# Passivation-charge shift of extension depletion voltage

A junction termination extension is a lightly dosed p-type layer that continues a main p-n junction toward the edge of a die. Positive fixed charge at the interface between the semiconductor and its passivation exposes some of the extension's acceptors before any reverse bias is applied. The junction then has fewer acceptors left to expose, and the extension is fully depleted at a lower voltage. The derivation below gives that voltage and its shift.

## Premises and conventions

The coordinate $x$ points from the semiconductor surface, $x=0$, into the semiconductor. A positive field points in the $+x$ direction. The premises are:

1. **Geometry.** The column considered is laterally uniform, so all fields in it are vertical. The p-type extension fills $0<x<t$ and the n-type layer lies below it.
2. **Doping.** The extension has a uniform net acceptor density $N_A=D/t$, where $D$ is its active net dose per area. The n-type layer has a uniform net donor density $N$. All these dopants are ionised.
3. **Fixed charge.** A charge $Q_f\ge 0$ per area sits at $x=0$, with $Q_f<qD$. Here $q$ is the positive elementary charge.
4. **Passivation.** The field in the passivation is zero, so no field leaves through it.
5. **Depletion approximation.** Each semiconductor region is either neutral and free of field, or depleted and free of mobile charge. In particular, there is no electron layer at the surface and no charge from avalanche carriers.
6. **Non-punch-through.** The n-type layer is thicker than its depleted part, so neutral n-type material remains below.
7. **Contacts.** As long as the extension contains a neutral part, that part is connected to the main p contact without an ohmic drop. The neutral n-type material is likewise connected to its own contact.

The permittivity of the semiconductor is $\varepsilon$. The voltage $V$ denotes the total electrostatic potential of the neutral n-type layer minus that of the neutral part of the extension. With an applied reverse voltage $V_R$, counted positive, and a built-in potential $V_{bi}$,

$$V=V_R+V_{bi}.$$

The depletion voltage $V_d$ is the value of $V$ at which the neutral part of the extension vanishes.

## Step 1: the fixed charge depletes the extension from above

Gauss's law at the surface states that the displacement just below the interface minus that just above it equals $Q_f$. The displacement above is zero by premise 4, so

$$\varepsilon E(0^+)=Q_f .$$

The field points into the semiconductor and pushes holes away from the surface. In the resulting depleted zone the charge density is $-qN_A$, and Gauss's law gives

$$E(x)=\frac{Q_f-qN_Ax}{\varepsilon}.$$

The neutral part begins where this field reaches zero, at the depth

$$x_s=\frac{Q_f}{qN_A}=\frac{Q_f}{qD}\,t .$$

Since $Q_f<qD$, this depth is smaller than $t$. It does not depend on $V$: while a neutral part exists, the surface zone does not respond to the reverse bias.

## Step 2: the reverse bias depletes the extension from below

Let the junction deplete a width $x_p$ of the extension and a width $W$ of the n-type layer. The field is zero at both outer edges of this junction zone, so its total charge is zero:

$$N_Ax_p=NW .$$

A neutral part remains as long as $x_s+x_p<t$. Multiplication by $qN_A$ turns this condition into a statement about charge:

$$Q_f+qNW<qD .$$

The acceptors thus balance two positive charges, the fixed charge above and the exposed donors below. The neutral part vanishes when equality is reached. The width of the depleted n-type layer is then

$$W_d=\frac{qD-Q_f}{qN}.$$

This is positive because $Q_f<qD$.

## Step 3: from width to voltage

In the depleted n-type layer, the field is zero at $x=t+W$ and the charge density is $+qN$. Hence

$$E(x)=-\frac{qN}{\varepsilon}\,(t+W-x),\qquad t<x<t+W .$$

The field points toward the extension, and its magnitude is largest at the junction. The potential rise across the n-type side is minus the integral of $E$:

$$\int_t^{t+W}\frac{qN}{\varepsilon}(t+W-x)\,dx=\frac{qNW^2}{2\varepsilon}.$$

On the extension side, the field magnitude grows linearly from zero over the width $x_p$. The same integration gives $qN_Ax_p^2/(2\varepsilon)$. With $x_p=NW/N_A$, the sum of the two parts is

$$V=\frac{qNW^2}{2\varepsilon}\left(1+\frac{N}{N_A}\right).$$

This voltage increases strictly with $W$, so the extension reaches full depletion at one value of $V$. Inserting $W=W_d$ and $N_A=D/t$ gives

$$V_d(t)=\frac{(qD-Q_f)^2}{2\varepsilon qN}\left(1+\frac{Nt}{D}\right).$$

## Step 4: the thin extension

The term $Nt/D$ is the potential drop across the junction-depleted part of the extension, $x_s<x<t$ at full depletion, divided by the drop in the n-type layer. A thin extension is one for which $Nt/D$ tends to zero at fixed $D$ and $N$. In this limit,

$$\boxed{V_d=\frac{(qD-Q_f)^2}{2\varepsilon qN}}$$

The corresponding applied reverse voltage is $V_d-V_{bi}$. If $V_d$ is smaller than $V_{bi}$, the extension is already depleted at zero bias.

The result can also be read as the area of a triangle. The field magnitude at the junction is

$$E_m=\frac{qD-Q_f}{\varepsilon},$$

and $V_d=E_mW_d/2$. Fixed charge reduces both the height and the base of the triangle by the factor $1-Q_f/(qD)$. The voltage therefore falls by the square of this factor.

## Step 5: the shift

Without fixed charge, the thin-extension result is

$$V_0=\frac{qD^2}{2\varepsilon N}.$$

Subtracting $V_0$ from $V_d$ and expanding the square gives

$$\Delta V=V_d-V_0=-\frac{Q_f\,(2qD-Q_f)}{2\varepsilon qN}.$$

Both factors in the numerator are positive for $0<Q_f<qD$, so the shift is negative. Division by $V_0$ gives

$$\frac{\Delta V}{V_0}=-2f+f^2,\qquad f=\frac{Q_f}{qD}.$$

The relative shift depends on the ratio of the two sheet charges alone. Neither $N$ nor $\varepsilon$ enters. The thickness factor $1+Nt/D$ multiplies the voltages with and without fixed charge alike, so the relative shift is the same for finite $t$.

The relative shift $\Delta V/V_0$ is plotted against $f$, together with its linear term alone; no other parameter has to be fixed. The two agree for small $f$, but the linear term increasingly overstates the reduction. At $f=1/2$ it would bring the depletion voltage to zero, whereas the full result leaves a quarter of $V_0$.

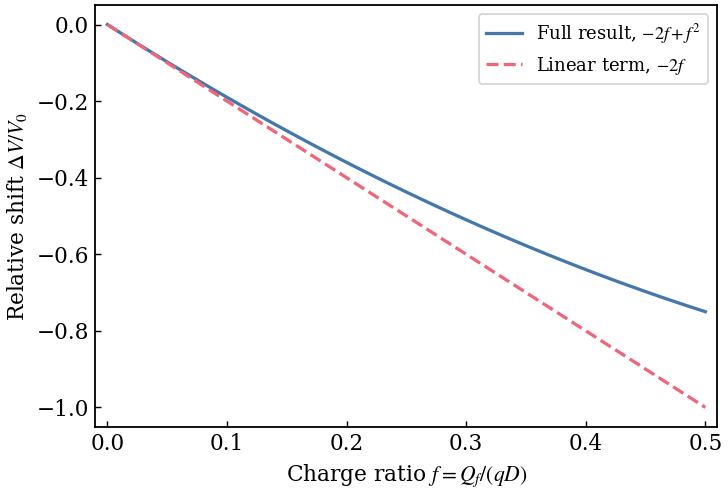

For a small change of the fixed charge, differentiation gives

$$\frac{dV_d}{dQ_f}=-\frac{qD-Q_f}{\varepsilon qN}=-\frac{W_d}{\varepsilon}.$$

The magnitude of this derivative is the sensitivity of the depletion voltage to the fixed charge per area. It equals the depleted n-type width divided by the permittivity. At fixed $D$ and $Q_f$, a lower doping $N$ widens the depleted layer and raises this sensitivity in proportion to $1/N$. The voltage $V_d$ rises by the same factor, which is why the relative shift stays unchanged.

## Step 6: choosing the dose

If the thin extension is to deplete at a chosen voltage $V_d$ in the presence of a known $Q_f$, the positive root of the boxed result gives the dose:

$$D=\frac{Q_f}{q}+\sqrt{\frac{2\varepsilon NV_d}{q}} .$$

The second term is the dose that would be needed without fixed charge. To restore the original depletion voltage, the active dose must be raised by $Q_f/q$, one additional acceptor for each positive elementary charge at the interface.

## Step 7: bias beyond full depletion

Once all acceptors in the column are exposed, its negative charge cannot grow further. The field is still zero in the passivation and in the neutral n-type layer, so Gauss's law keeps the depleted width at $W_d$. The potential difference between the neutral n-type layer and the plane $x=x_s$ therefore stays at $V_d(t)$.

If the contacts are driven to a total voltage $V>V_d(t)$, the remainder $V-V_d(t)$ must fall along the path between the main p contact and this column. Full depletion thus marks the voltage at which the extension begins to support a lateral potential drop. Positive fixed charge moves this onset to a lower voltage.

## Numerical illustration: silicon

Consider a silicon structure at 300 K with an active extension dose of 10¹² cm$^{-2}$ and a fixed charge $Q_f/q$ of 10¹¹ cm$^{-2}$. The relative static permittivity is 11.7 (compiled value, 300 K, Ioffe Institute). The model is completed by four assumed parameters:

- a donor density $N$ of 10¹⁴ cm$^{-3}$,
- an extension thickness $t$ of 1 µm,
- an n-type layer thickness of 150 µm,
- a built-in potential $V_{bi}$ of 0.6 V.

The thin-extension formulas give:

| Quantity | Without fixed charge | With fixed charge |
|---|---|---|
| Depleted n-type width (µm) | 100 | 90 |
| Field magnitude at the junction (V/cm) | 1.55 × 10⁵ | 1.39 × 10⁵ |
| Depletion voltage (V) | 773 | 626 |

Both widths are smaller than the assumed n-type layer thickness, so the non-punch-through premise is met. The fixed charge shifts the depletion voltage by −147 V, which is −19 % of the value without fixed charge. The ratio $f$ is 0.100, and $-2f+f^2$ reproduces this percentage.

The finite thickness can be checked with the result of Step 3. The ratio $Nt/D$ is 0.0100, which raises the depletion voltage with fixed charge from 626 V to 633 V. After subtraction of the assumed built-in potential, the applied reverse voltage at full depletion is 632 V.

In the thin limit, an active dose of 1.10 × 10¹² cm$^{-2}$ would restore the depletion voltage of 773 V in the presence of the fixed charge. The voltages are those of the model with its assumed donor density. The relative shift follows from the two stated sheet densities.